\section{Heat capacities of a magnetic film from its peak and final temperatures}

In the two-temperature model, an absorbed laser pulse heats the electrons of a film, which then share their energy with the lattice. For instantaneous heating and no heat loss, the peak electron temperature and the common final temperature are fixed by the initial temperature, the absorbed energy and two heat capacities. We derive these relations, invert them, and follow the errors of the data into the inferred parameters.

\subsection{The problem}

A Co/Pt multilayer is excited in three separate shots, each starting from $T_0=300$~K. The table lists the absorbed energy density $U$, the peak electron temperature $T_p$ and the final temperature $T_f$. The values are made up for this exercise and rounded as data are, so the parameters inferred from them belong to the model film.

\begin{center}
\begin{tabular}{cccc}
\hline
Shot & $U$ (J\,cm$^{-3}$) & $T_p$ (K) & $T_f$ (K)\\
\hline
1 & 200 & 830 & 363\\
2 & 400 & 1090 & 421\\
3 & 800 & 1550 & 544\\
\hline
\end{tabular}
\end{center}

The temperature readings have independent Gaussian errors of zero mean, with standard deviations $\sigma_p=20$~K and $\sigma_f=2$~K, rounding included. We take $T_0$ as free of error. The energy densities share one calibration: their true values are $\lambda$ times the listed ones, where $\ln\lambda$ has zero mean and standard deviation $s=5\,\%$ and is independent of the reading errors.

The task is to find the electronic and lattice heat capacities with their uncertainties, and to decide whether one pair of parameters describes all three shots.

\subsection{The forward problem}

We treat the multilayer as one homogeneous, uniformly excited medium with no heat loss and no separate spin reservoir. Per unit volume, the electrons at temperature $T_e$ have heat capacity $\gamma_eT_e$ and the lattice at temperature $T_l$ has heat capacity $C$. The coefficients $\gamma_e$ and $C$ and the electron--lattice coupling $G$ are positive constants. With absorbed power density $P(t)\ge0$,
\begin{equation}
\gamma_eT_e\frac{dT_e}{dt}=-G(T_e-T_l)+P(t),\qquad
C\frac{dT_l}{dt}=G(T_e-T_l).
\label{eq:ttm}
\end{equation}
Adding the equations removes $G$. Integration from the initial state to any time after the pulse, with $U=\int P\,dt$, gives
\begin{equation}
\frac{\gamma_e}{2}\left(T_e^2-T_0^2\right)+C(T_l-T_0)=U.
\label{eq:energy}
\end{equation}

We take the heating to be instantaneous. At fixed $U$ the difference $T_e-T_l$ is bounded, so the energy passed to the lattice during the pulse vanishes with the pulse duration. Just after the pulse $T_l=T_0$, and Eq.~\eqref{eq:energy} gives the electron temperature
\begin{equation}
T_p=\sqrt{T_0^2+\frac{2U}{\gamma_e}}.
\label{eq:peak}
\end{equation}
From then on $P=0$, and Eq.~\eqref{eq:ttm} yields
\begin{equation}
\frac{d}{dt}(T_e-T_l)=-G\left(\frac{1}{\gamma_eT_e}+\frac1C\right)(T_e-T_l).
\end{equation}
The difference stays positive and decays to zero at a rate of at least $G/C$. Hence $T_e$ falls monotonically, $T_p$ is its peak, and both temperatures approach a common value $T_f$ that obeys
\begin{equation}
\frac{\gamma_e}{2}\left(T_f^2-T_0^2\right)+C(T_f-T_0)=U.
\label{eq:balance}
\end{equation}
Completing the square gives the positive root,
\begin{equation}
T_f=\frac{\sqrt{(C+\gamma_eT_0)^2+2\gamma_eU}-C}{\gamma_e}.
\label{eq:final}
\end{equation}
Neither $T_p$ nor $T_f$ contains $G$, so these data cannot determine the coupling.

\subsection{Inversion of one shot}

Equation~\eqref{eq:peak} gives $U=\gamma_e(T_p^2-T_0^2)/2$. Inserting this in Eq.~\eqref{eq:balance} shows that the lattice gains what the electrons lose on cooling:
\begin{equation}
C(T_f-T_0)=\frac{\gamma_e}{2}\left(T_p^2-T_f^2\right).
\label{eq:transfer}
\end{equation}
The two parameters are therefore
\begin{equation}
\gamma_e=\frac{2U}{T_p^2-T_0^2},\qquad
C=\frac{U\left(T_p^2-T_f^2\right)}{\left(T_p^2-T_0^2\right)(T_f-T_0)}.
\label{eq:inverse}
\end{equation}
The solution is unique, and for $U>0$ both parameters are positive if and only if $T_0<T_f<T_p$. All three shots meet this condition.

\subsection{Propagation of the reading errors}

We first hold $U$ at its listed value and work to first order in the reading errors $\delta T_p$ and $\delta T_f$. The logarithmic differentials of Eq.~\eqref{eq:inverse} are
\begin{equation}
\frac{\delta\gamma_e}{\gamma_e}=-a\,\delta T_p,\qquad
\frac{\delta C}{C}=ar\,\delta T_p-b\,\delta T_f,
\label{eq:diff}
\end{equation}
with
\begin{equation}
a=\frac{2T_p}{T_p^2-T_0^2},\qquad
r=\frac{T_f^2-T_0^2}{T_p^2-T_f^2},\qquad
b=\frac{1}{T_f-T_0}+\frac{2T_f}{T_p^2-T_f^2}.
\label{eq:coef}
\end{equation}
The coefficient $ar$ arises as $2T_p/(T_p^2-T_f^2)-a$. By Eq.~\eqref{eq:transfer}, $r$ is the ratio of the absorbed energy finally held by the electrons to that held by the lattice. A peak reading that is too high lowers $\gamma_e$, assigns more of the final energy to the lattice, and so raises $C$.

Define the column vector $\mathbf x=(\ln\gamma_e,\ln C)^{\mathsf T}$, with each parameter expressed in a fixed unit. Averaging products of the differentials \eqref{eq:diff} over the independent errors gives its covariance matrix,
\begin{equation}
V=\begin{pmatrix}
a^2\sigma_p^2 & -ra^2\sigma_p^2\\
-ra^2\sigma_p^2 & r^2a^2\sigma_p^2+b^2\sigma_f^2
\end{pmatrix}.
\label{eq:cov}
\end{equation}
The square roots of the diagonal entries are the relative standard deviations of $\gamma_e$ and $C$. Evaluating Eqs.~\eqref{eq:inverse}, \eqref{eq:coef} and \eqref{eq:cov} at the readings gives the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
Shot & $\gamma_e$ (J\,m$^{-3}$\,K$^{-2}$) & $C$ (J\,cm$^{-3}$\,K$^{-1}$) & $r$ & $\sqrt{V_{11}}$ (\%) & $\sqrt{V_{22}}$ (\%)\\
\hline
1 & 668 & 2.95 & 0.075 & 5.5 & 3.5\\
2 & 729 & 3.04 & 0.086 & 4.0 & 1.9\\
3 & 692 & 2.99 & 0.098 & 2.7 & 1.0\\
\hline
\end{tabular}
\end{center}

In each shot $r$ is below one tenth, so less than a tenth of the relative error of $\gamma_e$ passes into $C$, and the final reading supplies the larger part of $V_{22}$. The strongest shot determines both parameters best.

\subsection{Combining the shots}

Let $\mathbf x_i$ and $V_i$ belong to shot $i$. The shots have independent reading errors, so we minimize
\begin{equation}
\chi^2(\mathbf x)=\sum_{i=1}^{3}(\mathbf x_i-\mathbf x)^{\mathsf T}V_i^{-1}(\mathbf x_i-\mathbf x).
\end{equation}
Setting the gradient to zero gives
\begin{equation}
\hat{\mathbf x}=W\sum_iV_i^{-1}\mathbf x_i,\qquad
W=\Bigl(\sum_iV_i^{-1}\Bigr)^{-1}.
\label{eq:gls}
\end{equation}
The covariance of this estimate is $W\bigl(\sum_iV_i^{-1}V_iV_i^{-1}\bigr)W=W$. The reading errors thus leave relative uncertainties of $2.1\,\%$ in $\gamma_e$ and $0.8\,\%$ in $C$, with correlation coefficient $W_{12}/\sqrt{W_{11}W_{22}}=-0.24$.

Six readings and two parameters leave four degrees of freedom. In the linearized Gaussian model the minimum of $\chi^2$ then has mean 4 and standard deviation $\sqrt8$. The value found, $3.5$, lies within one standard deviation of the mean, so one pair of parameters is consistent with all three shots.

The absorbed energy density $U$ is varied in the figure, which shows $T_p$ and $T_f$ from Eqs.~\eqref{eq:peak} and \eqref{eq:final} for $T_0=300$~K and the combined estimates $\gamma_e=698$~J\,m$^{-3}$\,K$^{-2}$ and $C=3.00$~J\,cm$^{-3}$\,K$^{-1}$. The peak temperature rises steeply at first and then more slowly as the electronic heat capacity grows, while the final temperature rises almost linearly because the lattice, with its constant heat capacity, takes most of the energy. Both curves pass close to the readings of all three shots.

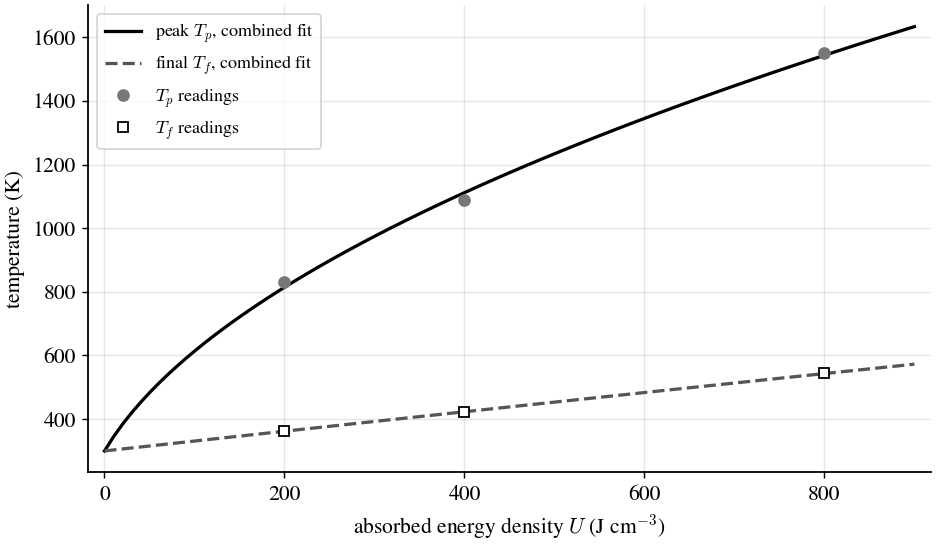

\subsection{The calibration error}

Equations~\eqref{eq:peak} and \eqref{eq:final} are unchanged when $U$, $\gamma_e$ and $C$ are all multiplied by $\lambda$. Such a factor shifts both components of every $\mathbf x_i$ by $\ln\lambda$ and leaves the $V_i$ unchanged. By Eq.~\eqref{eq:gls}, $\hat{\mathbf x}$ shifts by the same amount, so the minimum of $\chi^2$ cannot reveal a calibration error. The total covariance is
\begin{equation}
W^{\mathrm{tot}}=W+s^2\begin{pmatrix}1&1\\1&1\end{pmatrix},
\end{equation}
and further shots with the same calibration cannot bring either relative uncertainty below $s$. With uncertainties of one standard deviation, to first order, the solution is
\begin{equation}
\begin{aligned}
\gamma_e&=(698\pm38)\ \mathrm{J\,m^{-3}\,K^{-2}},\\
C&=(3.00\pm0.15)\ \mathrm{J\,cm^{-3}\,K^{-1}}.
\end{aligned}
\end{equation}
The calibration supplies the larger part of both variances and turns the correlation coefficient positive, to $0.90$. It cancels in the ratio $C/\gamma_e=4290$~K, whose relative uncertainty is $\sqrt{W_{11}+W_{22}-2W_{12}}=2.4\,\%$.

The calibration also cancels in temperatures predicted for a further shot whose $U$ is stated on the same scale. Solving Eq.~\eqref{eq:diff} for the temperature changes gives
\begin{equation}
\delta T_p=-\frac1a\,\frac{\delta\gamma_e}{\gamma_e},\qquad
\delta T_f=-\frac1b\left(r\,\frac{\delta\gamma_e}{\gamma_e}+\frac{\delta C}{C}\right),
\end{equation}
with $a$, $r$ and $b$ now evaluated at the predicted temperatures. The variances of the predictions are $W_{11}/a^2$ and $(r^2W_{11}+2rW_{12}+W_{22})/b^2$. For $U=600$~J\,cm$^{-3}$, Eqs.~\eqref{eq:peak} and \eqref{eq:final} then predict $T_p=(1345\pm13)$~K and $T_f=(483.6\pm1.3)$~K.